\section*{Surface tension and viscosity from the film on a withdrawn photomask}

A quartz photomask leaves a water--isopropanol bath vertically at speed $U$ and carries a liquid film of thickness $h_0$ on each face. The thickness depends on the viscosity $\mu$ and the surface tension $\gamma$ of the mixture. This tutorial derives that dependence, inverts it for a set of readings, and carries the errors of the readings through to $\mu$, $\gamma$ and the choice of withdrawal speed.

\subsection*{Readings and task}

The readings below are made for this exercise and rounded as data are. All uncertainties are standard uncertainties, and errors from different sources are independent.

\begin{itemize}
\item Density of the mixture: $\rho=$ 900 kg/m$^3$, uncertainty 2 kg/m$^3$.
\item Height $Z$ of the meniscus on the mask at rest, from the distant bath level to the line where the liquid surface becomes tangent to the face: 2.43 mm, uncertainty 0.02 mm.
\item Film thickness $h_i$ on one face at five speeds $U_i$, as listed in the table. Each reading has an independent relative uncertainty $r_h=$ 1.0\%. A calibration factor common to all five has the relative uncertainty $r_s=$ 0.5\%.
\end{itemize}

\begin{center}
\begin{tabular}{cc}
$U_i$ (mm/s) & $h_i$ (nm)\\ \hline
1.0 & 3430\\
1.5 & 4420\\
2.0 & 5440\\
3.0 & 7050\\
4.0 & 8630
\end{tabular}
\end{center}

The speeds and the gravitational acceleration $g=$ 9.81 m/s$^2$ are taken as free of error. The task is to infer $\gamma$, $\mu$ and the capillary number at 2.0 mm/s, and then to find the speed that leaves a film of 2000 nm.

\subsection*{Premises of the model}

The liquid is Newtonian and wets the mask completely. Density, viscosity and surface tension are uniform, so no surface-tension gradient pulls on the film, and evaporation is excluded. The flow is steady, inertia and long-range surface forces are left out, and the mask is wide enough to treat the flow as two-dimensional. The bath is wide enough for its surface to become level. Two scales organise the problem:
\begin{equation}
\mathrm{Ca}=\frac{\mu U}{\gamma},\qquad \ell_c=\sqrt{\frac{\gamma}{\rho g}} .
\end{equation}
The result is the leading order for $\mathrm{Ca}\to0$.

\subsection*{Step 1: flow in the dynamic meniscus}

Let $x$ point upward along the mask, let $y$ be the distance from its face, and let $h(x)$ be the local thickness. Where the slope $h'$ is small, the pressure in the liquid relative to the gas is $-\gamma h''$. With gravity left out of this short region, the momentum balance is $\mu\,\partial_y^2u=-\gamma h'''$. The liquid moves with the mask at $y=0$ and has no shear stress at $y=h$, so
\begin{equation}
u=U+\frac{\gamma h'''}{\mu}\left(hy-\frac{y^2}{2}\right),\qquad
\int_0^h u\,dy=Uh+\frac{\gamma h^3h'''}{3\mu}.
\end{equation}
In steady flow this flux equals its value $Uh_0$ in the flat film far above. Hence
\begin{equation}
h'''=3\,\mathrm{Ca}\,\frac{h_0-h}{h^3}.
\end{equation}
Set $h=h_0\eta$ and $x=-\ell\xi$ with $\ell=h_0(3\,\mathrm{Ca})^{-1/3}$, so that $\xi$ increases toward the bath. All parameters drop out:
\begin{equation}
\frac{d^3\eta}{d\xi^3}=\frac{\eta-1}{\eta^3}.
\label{eq:profile}
\end{equation}
The film requires $\eta\to1$ for $\xi\to-\infty$. Toward the bath, $\eta$ grows without bound and its second derivative must approach a constant $k$, because the film has to join a meniscus of finite curvature.

\subsection*{Step 2: the constant $k$}

Take a profile that rises monotonically and use $\eta$ as the variable. Write $p=d\eta/d\xi$ and
\begin{equation}
v=\eta^{-1/2},\qquad p=\frac{1-v^2}{v}\,R(v).
\end{equation}
The bath side is $v=0$ and the flat film is $v=1$. Near the film, $\eta-1$ grows as $e^{\xi}$, since the other two solutions of the linearised equation diverge for $\xi\to-\infty$. This gives $p/(\eta-1)\to1$ and therefore $R(1)=1$. On the bath side, constant curvature gives $p^2\to2k\eta$ and therefore $R(0)^2=2k$. So $R$ is finite and positive at both ends.

Equation (\ref{eq:profile}) says $p\,d\eta''/d\eta=(\eta-1)/\eta^3$, where $\eta''$ is the second derivative in $\xi$. In terms of $v$ this is $d\eta''/dv=-2v^2/R$. The curvature vanishes in the flat film, so
\begin{equation}
\eta''(v)=2\int_v^1\frac{w^2}{R(w)}\,dw,\qquad k=2\int_0^1\frac{w^2}{R(w)}\,dw .
\label{eq:k}
\end{equation}
A second integration uses $d(p^2)/d\eta=2\eta''$. Exchanging the order of the two integrals leaves
\begin{equation}
(1-v^2)^2R(v)^2=4\int_v^1\frac{w^2-v^2}{R(w)}\,dw .
\label{eq:R}
\end{equation}

This equation can be solved by iteration. Let $T[R]$ be the positive function obtained by inserting $R$ on the right and solving for $R(v)$ on the left. If the ratio of two positive functions lies between $e^{-m}$ and $e^{m}$, the integrals differ by at most the same factor, and the square root reduces it to between $e^{-m/2}$ and $e^{m/2}$. Each step thus at least halves the largest difference of the logarithms. The iteration converges, and the continuous positive solution is unique.

Starting from $R=1$, the first step is elementary:
\begin{equation}
T[1](v)=\frac{1}{1+v}\sqrt{\frac{4(1+2v)}{3}} .
\end{equation}
In each further step the new function is represented by the quartic through its values at $v=0,\ 1/4,\ 1/2,\ 3/4,\ 1$, which takes four numerical integrals. Six such steps give $k=$ 0.643.

\subsection*{Step 3: the static meniscus}

Below the dynamic meniscus the liquid is hydrostatic. At height $z$ above the bath level the curvature $\kappa$ satisfies $\gamma\kappa=\rho gz$. Let $\phi$ be the angle between the surface and the vertical, and let $s$ be the arc length measured downward. Then $\kappa=d\phi/ds$ and $dz/ds=-\cos\phi$, so $z\,dz=-\ell_c^2\cos\phi\,d\phi$. With $\phi=\pi/2$ at $z=0$,
\begin{equation}
z^2=2\ell_c^2(1-\sin\phi).
\end{equation}
The surface is tangent to the mask at $\phi=0$. There
\begin{equation}
Z=\sqrt2\,\ell_c,\qquad \kappa=\frac{Z}{\ell_c^2}=\frac{\sqrt2}{\ell_c}.
\label{eq:Z}
\end{equation}

\subsection*{Step 4: matching}

The curvature on the bath side of the dynamic meniscus is $kh_0/\ell^2=k(3\,\mathrm{Ca})^{2/3}/h_0$. Setting it equal to $\sqrt2/\ell_c$ gives the Landau--Levich film:
\begin{equation}
h_0=C\,\ell_c\,\mathrm{Ca}^{2/3},\qquad C=\frac{3^{2/3}k}{\sqrt2}.
\label{eq:LL}
\end{equation}
The numerical factor is $C=$ 0.946.

The result also shows why gravity could be left out of Step 1. Over the length $\ell$, hydrostatic pressure changes the curvature by $\ell/\ell_c^2$. Relative to $\sqrt2/\ell_c$ this is $\ell/(\sqrt2\,\ell_c)$, which is proportional to $\mathrm{Ca}^{1/3}$ and vanishes in the limit used. In the flat film, gravity would subtract $\rho gh_0^3/(3\mu)$ from the flux $Uh_0$. The ratio of the two is
\begin{equation}
\epsilon=\frac{\rho gh_0^2}{3\mu U}=\frac{C^2}{3}\,\mathrm{Ca}^{1/3},
\label{eq:eps}
\end{equation}
which vanishes in the same way.

\subsection*{Step 5: what the readings determine}

Written out, Eq.~(\ref{eq:LL}) is
\begin{equation}
h_0=C\,\frac{\mu^{2/3}U^{2/3}}{\gamma^{1/6}(\rho g)^{1/2}} .
\end{equation}
Replacing $\mu$ by $\lambda\mu$ and $\gamma$ by $\lambda^4\gamma$ leaves $h_0$ unchanged at every speed. With $\rho$ known, film thicknesses therefore determine the combination $\mu^4/\gamma$ but not its two factors, however many speeds are measured. The meniscus height supplies the missing relation. From Eq.~(\ref{eq:Z}),
\begin{equation}
\gamma=\frac{\rho gZ^2}{2}.
\label{eq:gamma}
\end{equation}

Before the five thicknesses are combined, their dependence on speed is tested. A least-squares line through $\ln h_i$ against $\ln U_i$ has the slope 0.666, with standard uncertainty 0.0091. The common calibration factor shifts all $\ln h_i$ equally and does not affect the slope. The predicted $2/3$ lies within one standard uncertainty of the fit.

The exponent can now be fixed at $2/3$. Choose the reference speed $U_r=$ 2.0 mm/s and refer each reading to it:
\begin{equation}
H_i=h_i\left(\frac{U_r}{U_i}\right)^{2/3}.
\end{equation}
In the order of the table, the values are 5445, 5354, 5440, 5380 and 5437 nm. Since the independent relative errors are equal, the least-squares estimate is the mean of the logarithms:
\begin{equation}
\ln\bar h=\frac15\sum_{i=1}^5\ln H_i .
\end{equation}
It gives $\bar h=$ 5411 nm. The sum $\sum_i[\ln(H_i/\bar h)]^2/r_h^2$ is 2.3. Its expected value for independent errors of the stated size is 4, the number of readings less one fitted constant, so the scatter does not exceed what the stated error leads one to expect.

Inserting $\ell_c=Z/\sqrt2$ and Eq.~(\ref{eq:gamma}) into Eq.~(\ref{eq:LL}) and solving for the viscosity gives
\begin{equation}
\mu=\frac{\sqrt2}{3k^{3/2}}\,\frac{\rho g\,Z^{1/2}\,\bar h^{3/2}}{U_r}.
\label{eq:mu}
\end{equation}
The capillary number follows without the density:
\begin{equation}
\mathrm{Ca}=\frac{\mu U_r}{\gamma}=\left(\frac{\sqrt2\,\bar h}{CZ}\right)^{3/2}.
\label{eq:Ca}
\end{equation}

The inferred values are

\begin{itemize}
\item $\gamma=$ 26.1 mN/m,
\item $\mu=$ 2.50 mPa\,s,
\item $\mathrm{Ca}=$ 1.92 × 10⁻⁴ at 2.0 mm/s.
\end{itemize}

\subsection*{Step 6: how the errors carry through}

Let $r_\rho$, $r_Z$ and $r_{\bar h}$ be the relative uncertainties of density, meniscus height and mean thickness. Averaging reduces the independent part of the thickness error but leaves the common calibration error as it is:
\begin{equation}
r_{\bar h}^2=\frac{r_h^2}{5}+r_s^2 .
\end{equation}
The readings give $r_\rho=$ 0.22\%, $r_Z=$ 0.82\% and $r_{\bar h}=$ 0.67\%. More readings cannot bring $r_{\bar h}$ below $r_s$.

Equations (\ref{eq:gamma}) and (\ref{eq:mu}) are products of powers. To first order, their logarithms change by
\begin{align}
\delta\ln\gamma&=\delta\ln\rho+2\,\delta\ln Z,\\
\delta\ln\mu&=\delta\ln\rho+\tfrac12\,\delta\ln Z+\tfrac32\,\delta\ln\bar h .
\end{align}
Squaring and averaging over independent errors yields
\begin{align}
r_\gamma^2&=r_\rho^2+4r_Z^2,\\
r_\mu^2&=r_\rho^2+\tfrac14r_Z^2+\tfrac94r_{\bar h}^2,\\
\operatorname{cov}(\ln\gamma,\ln\mu)&=r_\rho^2+r_Z^2 .
\end{align}
The results are $r_\gamma=$ 1.7\% and $r_\mu=$ 1.1\%, or 0.43 mN/m and 0.028 mPa\,s. The largest contribution to $r_\gamma$ comes from the meniscus height, and the largest contribution to $r_\mu$ comes from the film thickness. A better height reading therefore serves the surface tension first, and a better thickness calibration serves the viscosity.

The two inferred parameters are not independent. Their errors have the correlation coefficient 0.39, because $\rho$ and $Z$ enter both. This matters whenever $\mu$ and $\gamma$ are used together. For the capillary number, Eq.~(\ref{eq:Ca}) gives
\begin{equation}
r_{\mathrm{Ca}}=\frac32\sqrt{r_Z^2+r_{\bar h}^2},
\end{equation}
which is 1.6\%. Adding $r_\mu$ and $r_\gamma$ in quadrature as if they were independent would give 2.0\%, an overestimate.

These intervals describe errors of the readings within the leading-order model. The gravity ratio of Eq.~(\ref{eq:eps}) is $\epsilon=$ 1.7\% at the reference speed. The shift that gravity in the film causes in the inferred values is not included in these intervals.

\subsection*{Step 7: choosing a withdrawal speed}

At fixed liquid properties $h_0$ is proportional to $U^{2/3}$. A target thickness $h_t$ therefore needs the speed
\begin{equation}
U_t=U_r\left(\frac{h_t}{\bar h}\right)^{3/2},\qquad
r_{U_t}=\frac32\,r_{\bar h}.
\end{equation}
For $h_t=$ 2000 nm the model gives $U_t=$ 0.449 mm/s, with a relative uncertainty of 1.0\% from the readings. This step uses $\bar h$ directly. Neither $\gamma$ nor $\mu$ is needed, and the errors of $\rho$ and $Z$ do not enter. 

Withdrawal speed $U$ is varied at fixed liquid properties, and the film thickness $\bar h(U/U_r)^{2/3}$ is plotted on logarithmic axes together with the five readings, with $\bar h=$ 5411 nm and $U_r=$ 2.0 mm/s. The readings follow the straight line of slope $2/3$. The line meets the target thickness at $U_t$, below the slowest measured speed, so the choice of speed relies on extrapolating the power law.

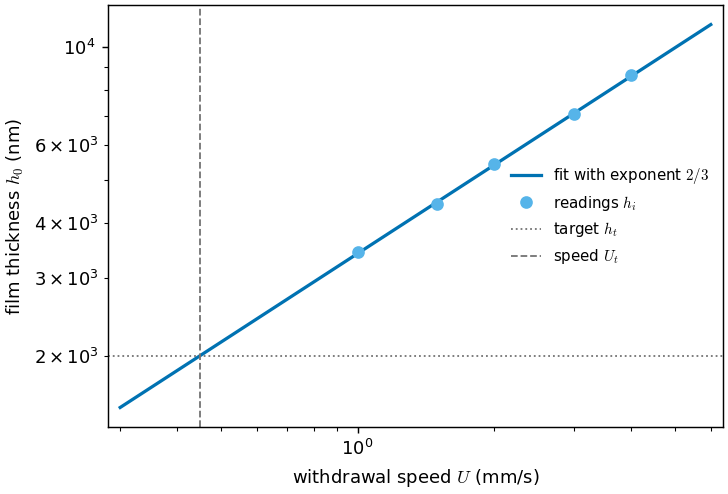

